POINT-CHARGE-PLUS-CONTINUUM MODEL: THE LOCAL TERMS

1. The coupling-constant integrand

Hartree atomic units: ħ = mₑ = e = 4πε₀ = 1, lengths in bohr, energies in hartree. There are N nonrelativistic electrons with kinetic energy T = −½ Σᵢ ∇ᵢ² and repulsion V_ee = Σ(i<j) 1/rᵢⱼ, where rᵢⱼ = |rᵢ − rⱼ|. The density n(r) integrates to N. Space is three-dimensional unless stated otherwise.

For two real charge distributions f and g define

D(f,g) = ∫∫ f(r) g(r′)/|r − r′| d³r d³r′.   (1)

The Fourier transform of 1/r is 4π/k² > 0, so D(f,f) ≥ 0. The Hartree energy is U = ½ D(n,n).

Multiply the repulsion by a coupling constant λ ≥ 0 and hold the density fixed. Call Ψ admissible, written Ψ → n, if it is normalised and antisymmetric, has finite kinetic energy and has density n. Define

G_λ[n] = min(Ψ → n) ⟨Ψ|T + λV_ee|Ψ⟩ − λU.   (2)

Premises: a minimiser Ψ_λ exists, and G_λ is differentiable in λ. Define

W_λ[n] = ⟨Ψ_λ|V_ee|Ψ_λ⟩ − U.   (3)

The admissible set does not depend on λ. So Ψ_λ is a trial function at any other coupling μ, and

G_μ ≤ G_λ + (μ − λ) W_λ.

As a function of μ the right side is a straight line that lies on or above G_μ and touches it at μ = λ. It is therefore the tangent:

dG_λ/dλ = W_λ.   (4)

Write the same inequality with λ and μ exchanged and add the two:

(μ − λ)(W_μ − W_λ) ≤ 0.   (5)

Thus W_λ does not increase with λ.

G₀ is the Kohn–Sham kinetic energy, and the exchange-correlation energy is defined as E_xc = G₁ − G₀. By (4), E_xc = ∫₀¹ W_λ dλ. The integrand starts at W₀, the exchange energy.

2. The strong-interaction limit

Divide (2) by λ. Since ⟨T⟩ ≥ 0, the quotient G_λ/λ is at least inf⟨V_ee⟩ − U. Any fixed admissible Ψ gives G_λ/λ ≤ ⟨T⟩/λ + ⟨V_ee⟩ − U, and the first term vanishes as λ → ∞. Hence

lim(λ → ∞) G_λ/λ = inf(Ψ → n) ⟨V_ee⟩ − U.   (6)

The infimum is the least repulsion compatible with the density n. It defines the interaction energy of strictly correlated electrons.

Premise: at large λ the integrand has the form

W_λ = W_∞ + W′_∞/√λ + o(1/√λ).   (7)

The prime is a label, not a derivative. Integrate (4):

G_λ = λ W_∞ + 2√λ W′_∞ + o(√λ).   (8)

So W_∞ is the limit (6). From (2) and (3) the kinetic energy of Ψ_λ is G_λ − λW_λ, which gives

⟨T⟩_λ = √λ W′_∞ + o(√λ).   (9)

It follows that W′_∞ ≥ 0. The aim is a local expression for each of W_∞ and W′_∞.

3. Scaling fixes the powers of the density

In d dimensions let n_γ(r) = γ^d n(γr), with γ > 0. The map Ψ(r₁,…,r_N) → γ^(Nd/2) Ψ(γr₁,…,γr_N) takes the admissible functions of n one-to-one onto those of n_γ. It multiplies ⟨T⟩ by γ², and ⟨V_ee⟩ and U by γ.

Since γ²T + λγV_ee = γ²[T + (λ/γ)V_ee], the minimiser for n_γ at coupling λ is the scaled minimiser for n at coupling λ/γ. Therefore

W_λ[n_γ] = γ W_(λ/γ)[n].   (10)

Insert (7) on both sides and compare powers of λ:

W_∞[n_γ] = γ W_∞[n],   W′_∞[n_γ] = γ^(3/2) W′_∞[n].   (11)

A local term proportional to ∫ n^p d^d r acquires the factor γ^(d(p − 1)). Matching with (11) gives

p = 1 + 1/d for W_∞,   p = 1 + 3/(2d) for W′_∞.   (12)

For d = 3 the powers are 4/3 and 3/2. For d = 2 they are 3/2 and 7/4. Scaling leaves the prefactors open; the model supplies them.

4. W_λ as an electrostatic energy

Introduce a fictitious positive continuum whose charge density equals n(r). Place N point charges −1 at r₁,…,r_N. Without the self-energies of the points, the electrostatic energy of this neutral system is

E_es = Σ(i<j) 1/rᵢⱼ − Σᵢ ∫ n(r)/|r − rᵢ| d³r + U.   (13)

The three terms are point–point, point–continuum and continuum–continuum.

Average (13) in any admissible Ψ. The second term is a one-body operator and the electron density is n, so its mean is −D(n,n) = −2U. Hence

⟨E_es⟩ = ⟨V_ee⟩ − 2U + U = ⟨V_ee⟩ − U.   (14)

With (2) and (3),

W_λ = ⟨Ψ_λ|E_es|Ψ_λ⟩,   G_λ = min(Ψ → n) ⟨T + λE_es⟩.   (15)

No model has entered (15). The coupling λ multiplies the whole of E_es, including the attraction to the continuum.

5. Premises of the model

The point-charge-plus-continuum model evaluates (15) at large λ from four premises.

P1. Cells. The continuum is divided into N cells. Each holds continuum charge +1 and one electron, so each is neutral.

P2. Independence. The electrostatic energy between different cells is set to zero. Exchange of electrons between cells is omitted.

P3. Locality. The cell centred at r is a rigid ball of uniform charge density n(r); gradients of n are dropped. The centres are distributed with density n(r). This distribution is taken to satisfy the constraint Ψ → n, so the motion of an electron about its centre is unconstrained.

P4. Small oscillations. The cell energy is expanded to second order in the displacement u of the electron from the centre, and this quadratic form is used for all u.

By P1 and P3 the radius a of the ball is the local Wigner–Seitz radius r_s:

(4π/3) a³ n = 1,   a = r_s = [3/(4πn)]^(1/3).   (16)

By P2 the energies of the cells add. By P3 a volume d³r contains on average n d³r centres. A quantity with value w(r_s) per cell therefore has the total

∫ n(r) w(r_s(r)) d³r.   (17)

Lower-case g and w denote the values of G and W per cell, that is, per electron.

6. The cell at rest: W_∞

Potential of the ball. A sphere of radius u ≤ a about the centre encloses the charge u³/a³. By Gauss's law the radial field is u/a³ inside and 1/u² outside. Take the potential to vanish at infinity. Outside it is 1/u; inside it is 1/a plus the integral of the field from u to a:

φ_a(u) = 1/a + (a² − u²)/(2a³) = (3a² − u²)/(2a³) for u ≤ a,
φ_a(u) = 1/u for u ≥ a.   (18)

Electron–ball energy. This is −φ_a(u). At the centre it equals −3/(2a).

Self-energy of the ball. With charge density 3/(4πa³),

E_self = ½ ∫₀ᵃ [3/(4πa³)] φ_a(u) 4πu² du
= [3/(4a⁶)] ∫₀ᵃ (3a²u² − u⁴) du
= [3/(4a⁶)] (a⁵ − a⁵/5) = 3/(5a).   (19)

Cell energy. One electron has no point–point term, so (13) for a single cell is ε(u) = E_self − φ_a(u). Inside the ball,

ε(u) = 3/(5a) − 3/(2a) + u²/(2a³) = −9/(10a) + u²/(2a³).   (20)

The field points outward at every u > 0, so φ_a decreases with u and ε has its minimum at u = 0. By (6) and (14), the limit λ → ∞ selects the least electrostatic energy. Thus

w_∞ = −9/(10 r_s).   (21)

With the electron at the centre, the potential of the whole cell at a distance R > a is 1/R − 1/R = 0. For cells at rest that do not overlap, the electrostatic part of P2 thus follows from Gauss's law. For overlapping balls and displaced electrons it remains a premise.

Insert 1/r_s = (4π/3)^(1/3) n^(1/3) in (21) and sum over cells with (17):

W_∞[n] = A ∫ n^(4/3) d³r,
A = −(9/10)(4π/3)^(1/3) = −1.451.   (22)

The power agrees with (12).

7. Zero-point motion: W′_∞

At finite λ the kinetic energy in (15) competes with the confinement. By P2 and P3 the minimisation separates into one unconstrained ground-state problem per cell, with Hamiltonian −½∇² + λε(u). By P4 and (20) this is

h_λ = −9λ/(10a) − ½∇² + ½ω²u²,   ω = √(λ/a³).   (23)

It describes an isotropic oscillator of unit mass. By (16), ω² = 4πλn/3.

Take the normalised Gaussian

ψ(u) = (ω/π)^(3/4) exp(−ωu²/2).   (24)

Differentiation gives ∇²ψ = (ω²u² − 3ω)ψ, so

(−½∇² + ½ω²u²) ψ = (3ω/2) ψ.

The function ψ has no node and is therefore the ground state. The energy per cell is

g_λ = −9λ/(10a) + (3/2) √λ/a^(3/2).   (25)

This has the form (8). The density, and with it a, is fixed while λ varies. Apply (4):

w_λ = dg_λ/dλ = −9/(10a) + 3/(4a^(3/2) √λ).   (26)

Comparison with (7) reproduces (21) and gives

w′_∞ = 3/(4 r_s^(3/2)).   (27)

Second route, from the first relation in (15). Each Cartesian component of the displacement has variance 1/(2ω) in the state (24), so ⟨u²⟩ = 3/(2ω). The mean of the quadratic form (20) is

⟨ε⟩ = −9/(10a) + 3/(4ωa³).

Since ωa³ = √λ a^(3/2), this equals (26).

Kinetic energy. It is g_λ − λw_λ = 3ω/4 = √λ w′_∞, as (9) requires. Half of the zero-point energy 3ω/2 is kinetic and half is potential. The quantity λw_λ contains the potential half, which is why the coefficient is 3/2 in (25) and 3/4 in (27).

Insert r_s^(−3/2) = (4π/3)^(1/2) n^(1/2) in (27) and use (17):

W′_∞[n] = C ∫ n^(3/2) d³r,
C = (3/4)(4π/3)^(1/2) = √(3π)/2 = 1.535.   (28)

The power again agrees with (12). Equations (22) and (28) are the local terms of the model. They rest on the expansion (7) and on P1–P4.

8. The expansion parameter

Put s = λr_s. Equation (26) becomes

r_s w_λ = −9/10 + 3/(4√s).   (29)

Coupling and radius enter the right side through their product, so strong coupling at fixed density is equivalent to low density at fixed coupling.

Size of the oscillation. From (23), ωa² = √s. With u_rms = √⟨u²⟩,

u_rms/a = [3/(2√s)]^(1/2).   (30)

Weight outside the ball. For u ≤ a the quadratic form (20) is the cell energy itself. P4 alters the potential at u > a, and the probability of that region in the state (24) is

P_out = 4π (ω/π)^(3/2) ∫(a to ∞) u² exp(−ωu²) du.

Substitute t = u√ω and put x = a√ω = s^(1/4). One integration by parts gives

P_out = (4/√π) ∫(x to ∞) t² exp(−t²) dt = erfc(x) + (2x/√π) exp(−x²).   (31)

For x ≥ 0, erfc(x) ≤ exp(−x²). Hence P_out ≤ (1 + 2x/√π) exp(−√s). As s → ∞ the amplitude (30) falls as s^(−1/4), and the weight of the altered region falls faster than any power of 1/s.

A necessary condition on s. Consider the spin-unpolarised uniform gas in the limit N → ∞, with the Fermi-sphere determinant as Ψ₀. Its exchange energy per electron is given by Dirac's formula,

w₀ = −c_x/r_s,   c_x = [3/(4π)] (9π/4)^(1/3) = 0.4582.   (32)

By (5), the integrand per electron cannot exceed w₀ at any λ > 0. The form (29) meets this condition if 3/(4√s) ≤ 9/10 − c_x, that is, if

s ≥ s* = {3/[4(9/10 − c_x)]}² = 2.88.   (33)

For λr_s < s* the two-term form violates (5) and cannot be the integrand of the uniform gas.

9. The static term is a lower bound for the uniform gas

This section does not use P1–P4. Premise: n(r) ≤ n₀ everywhere. Let r_s be the radius (16) belonging to n₀.

Step 1. Take any configuration of distinct points r₁,…,r_N. Let ρᵢ be a unit charge spread uniformly over a ball of radius b about rᵢ. The radius b is arbitrary and the balls may overlap. From (18),

1/u − φ_b(u) = (b − u)² (u + 2b)/(2b³u) ≥ 0 for 0 < u ≤ b,   (34)

and the difference vanishes for u ≥ b.

Step 2. Use φ_b(u) ≤ 1/u twice:

D(ρᵢ,ρⱼ) = ∫ ρᵢ(r) φ_b(|r − rⱼ|) d³r ≤ ∫ ρᵢ(r)/|r − rⱼ| d³r = φ_b(rᵢⱼ) ≤ 1/rᵢⱼ.   (35)

Spreading the charges does not raise their repulsion.

Step 3. Apply D(f,f) ≥ 0 to f = n − Σᵢ ρᵢ. Each ball has the self-energy (19) with radius b, so

U − Σᵢ D(n,ρᵢ) + Σ(i<j) D(ρᵢ,ρⱼ) + 3N/(5b) ≥ 0.   (36)

Step 4. By (35) and (36), the first and third terms of (13) together are at least Σᵢ D(n,ρᵢ) − 3N/(5b). Therefore

E_es ≥ −3N/(5b) − Σᵢ ∫ n(r) [1/|r − rᵢ| − φ_b(|r − rᵢ|)] d³r.   (37)

Step 5. The bracket is non-negative by (34), so each integral is at most its value with n replaced by n₀:

n₀ ∫₀ᵇ [1/u − φ_b(u)] 4πu² du = 4πn₀ (b²/2 − b²/2 + b²/10) = 3b²/(10 r_s³).

Hence

E_es/N ≥ −3/(5b) − 3b²/(10 r_s³).   (38)

Step 6. Choose the b that makes the right side largest. Its derivative, 3/(5b²) − 3b/(5r_s³), vanishes at b = r_s, and its second derivative is negative. At b = r_s,

E_es/N ≥ −3/(5r_s) − 3/(10r_s) = −9/(10 r_s).   (39)

This is the Lieb–Narnhofer bound. It holds for each configuration, so it holds for the mean in (15):

W_λ/N ≥ −9/(10 r_s) for every λ ≥ 0.   (40)

For the uniform gas n₀ is the bulk density, and the right side of (40) is the model value (21). The model's w_∞ therefore lies at or below the strictly correlated value W_∞/N of that gas.

10. The cell frequency is a root-mean-square frequency

Now keep the coupling between the electrons that P2 drops. Premises: the continuum is fixed; the density constraint is lifted, as in P3; E_es has a local minimum at a configuration of distinct points; and n = n₀ in a neighbourhood of each point.

Let K be the 3N × 3N matrix of second derivatives of E_es at the minimum. Its eigenvalues κ_k are non-negative. In the harmonic approximation, T + λE_es has normal modes with frequencies ω_k = √(λκ_k).

The trace of K is Σᵢ ∇ᵢ²E_es. The point–point terms contribute nothing, because ∇²(1/r) = 0 for r ≠ 0. By Poisson's equation the point–continuum term contributes 4πn₀ for each electron. Thus

Σ_k ω_k² = λ Tr K = 4πλn₀N = 3Nω²,   (41)

with ω the cell frequency (23) at density n₀. So ω is the root mean square of the 3N coupled frequencies.

The Cauchy–Schwarz inequality gives Σ_k ω_k ≤ (3N Σ_k ω_k²)^(1/2) = 3Nω. Hence

(1/N) Σ_k ω_k/2 ≤ 3ω/2,   (42)

with equality if all the frequencies coincide. The zero-point term of (25) is an upper bound on the harmonic zero-point energy per electron about any such minimum.

11. Two dimensions: the disc

Confine the electrons and the continuum to a plane and keep the interaction 1/r. Now n is a number per area. Sections 1–5 carry over with d²r in place of d³r. The cell is a uniform disc of radius a = r_s, with πa²n = 1.

Potential in the plane. Take a field point at distance u ≤ a from the centre, and use polar coordinates (ρ,θ) about that point, with θ measured from the outward radial direction. The rim lies at the distance

L(θ) = −u cos θ + √(a² − u² sin²θ).

The area element ρ dρ dθ cancels the factor 1/ρ of the interaction, so the potential is n ∫ L(θ) dθ over a full turn. The cosine term integrates to zero:

φ(u) = n ∫(0 to 2π) √(a² − u² sin²θ) dθ.   (43)

Expand the root as a − u² sin²θ/(2a) + O(u⁴). The integral of sin²θ over a full turn is π. With n = 1/(πa²),

φ(u) = 2/a − u²/(2a³) + O(u⁴).   (44)

Self-energy. At u = a the integrand of (43) is a|cos θ|, so the potential at the rim is 4na. Build the disc ring by ring at fixed n. When the radius is b, the next ring brings the charge 2πnb db to the potential 4nb. Therefore

E_self = ∫₀ᵃ 8πn²b² db = 8πn²a³/3 = 8/(3πa).   (45)

Cell energy. Subtract (44) from (45):

ε(u) = [8/(3π) − 2]/a + u²/(2a³) + O(u⁴).   (46)

By (43) the potential within the disc is largest at the centre, so the electron rests there:

w_∞ = [8/(3π) − 2]/r_s = −1.151/r_s.   (47)

Zero-point motion. The quadratic term of (46) has the same coefficient as that of (20), so again ω = √(λ/a³). There are two directions of motion, and the zero-point energy is 2 × ω/2 = √λ/a^(3/2). By (8) this equals 2√λ w′_∞, whence

w′_∞ = 1/(2 r_s^(3/2)).   (48)

Insert 1/r_s = √(πn) and sum over cells:

W_∞[n] = A₂ ∫ n^(3/2) d²r,   A₂ = √π [8/(3π) − 2] = −2.040,
W′_∞[n] = C₂ ∫ n^(7/4) d²r,   C₂ = π^(3/4)/2 = 1.180.   (49)

Both powers agree with (12) for d = 2.

12. Illustration: the valence gas of caesium

Represent the valence electrons of Cs by a three-dimensional, uniform, spin-unpolarised gas with the given r_s = 5.62 bohr. All numbers below belong to this model gas.

Cell. The radius is a = 2.97 Å. By (16) the density is n = 0.00134 bohr⁻³, or 9.08 × 10²¹ cm⁻³.

Static term. The centred electron has the energy −3/(2a) = −0.2669 hartree in the field of the ball. The self-energy of the ball is 3/(5a) = 0.1068 hartree. Their sum, equal to (22) per electron, is

w_∞ = A n^(1/3) = −0.1601 hartree = −4.36 eV.

Zero-point term. At λ = 1 the oscillator quantum is ω = 0.0751 hartree = 2.04 eV. Equation (28) per electron gives three quarters of this:

w′_∞ = C n^(1/2) = 0.0563 hartree = 1.53 eV.

Dependence on the coupling, from (26), (30) and (31):

λ = 1:   w_λ = −2.83 eV,   u_rms/a = 0.795,   P_out = 0.19
λ = 10:   w_λ = −3.87 eV,   u_rms/a = 0.447,   P_out = 0.0018
λ = 100:   w_λ = −4.20 eV,   u_rms/a = 0.252,   P_out = 2.8 × 10⁻¹⁰

Bounds. The exchange energy (32) is w₀ = −2.22 eV. By (5) and (40), the integrand per electron of this gas lies between −4.36 eV and −2.22 eV at every λ. By (33), the two-term form (26) lies in this interval for λ ≥ s*/r_s = 0.513.

The physical coupling λ = 1 meets this condition. There the zero-point term cancels 35 % of the static term and leaves w₁ = −2.83 eV per electron, with 19 % of the oscillator's probability outside the ball.

The bounds (5) and (40) test the two-term form (26), which is plotted between them against λ at fixed r_s = 5.62 bohr. The curve crosses the exchange energy w₀ = −2.22 eV at λ = 0.513, and at weaker coupling it violates (5). At strong coupling it approaches the lower bound w_∞ = −4.36 eV from above, the gap being the zero-point term w′_∞/√λ.

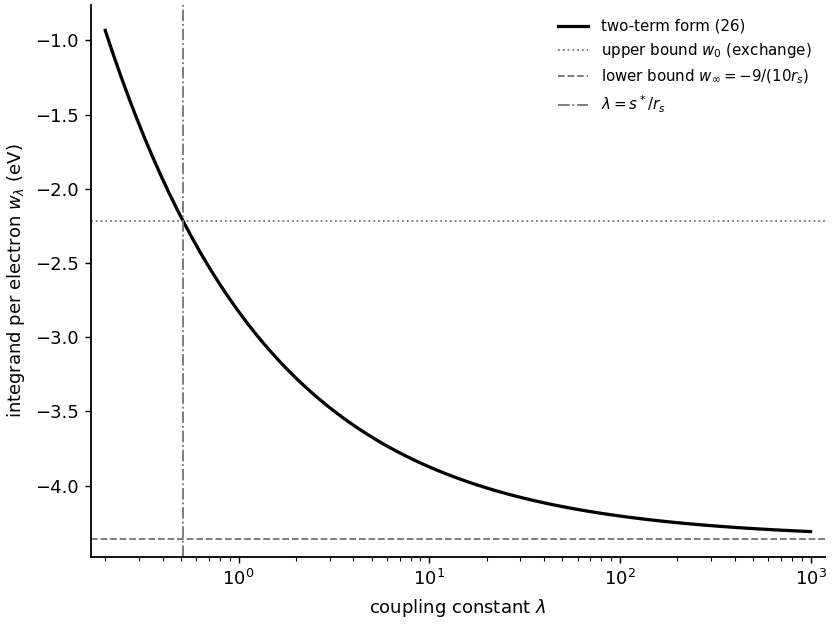

